# Next calculation: unequal neighbours

In a chain of four spins 1/2, a strong middle bond $J_0$ locks its two spins into a singlet. The decimation rule then replaces all three bonds by one weak bond $J'$ between the end spins. We want to know when its energy gap is good to 10 %.

## The range for equal outer bonds

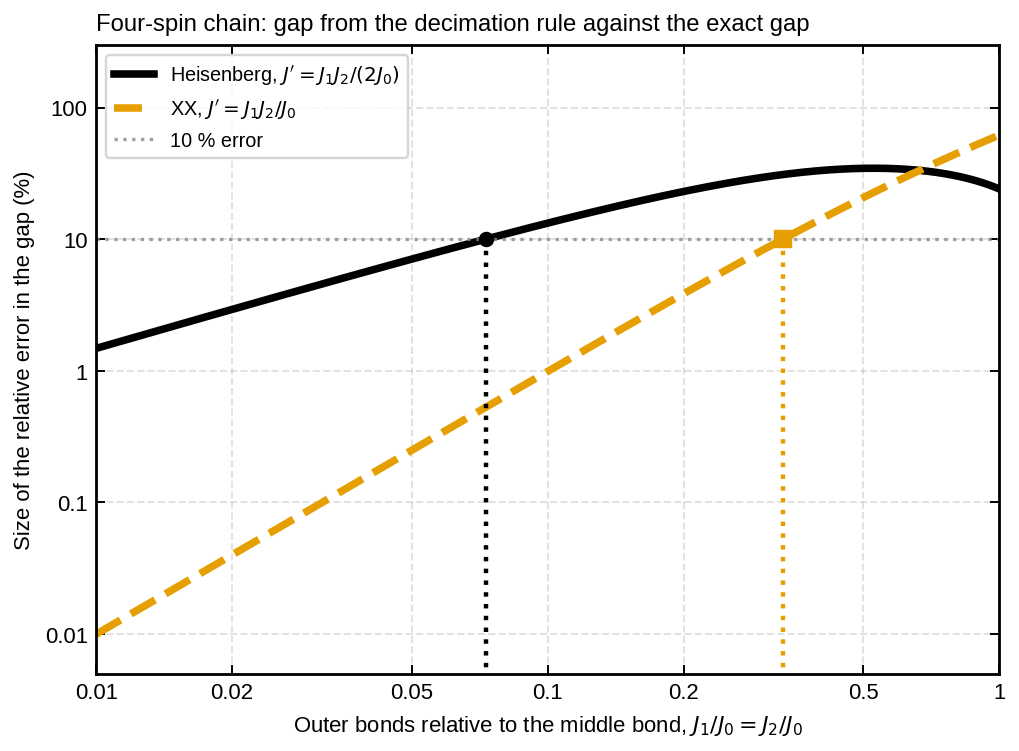

The markers give the limits: outer bonds up to about $0.07J_0$ for Heisenberg coupling, but up to about a third of $J_0$ for XX coupling. On the left, the slopes show why. Making the outer bonds ten times weaker cuts the XX error a hundredfold, the Heisenberg error only about tenfold.

## The test

In a random chain, the two neighbours $J_1$ and $J_2$ usually differ. So diagonalize the $16\times16$ Heisenberg matrix with $J_1=0.02J_0$ and $J_2=0.08J_0$, and compare its gap with $J'=J_1J_2/(2J_0)$.

Before running it, read the black curve at 0.05 and at 0.08. An error near the first reading means that the average of the two bonds counts; near the second, the stronger bond decides. The two readings lie on opposite sides of the dotted line.

If the average wins, the working condition becomes $J_1+J_2\lesssim0.14J_0$, and one neighbour may exceed $0.07J_0$ if the other is weak enough.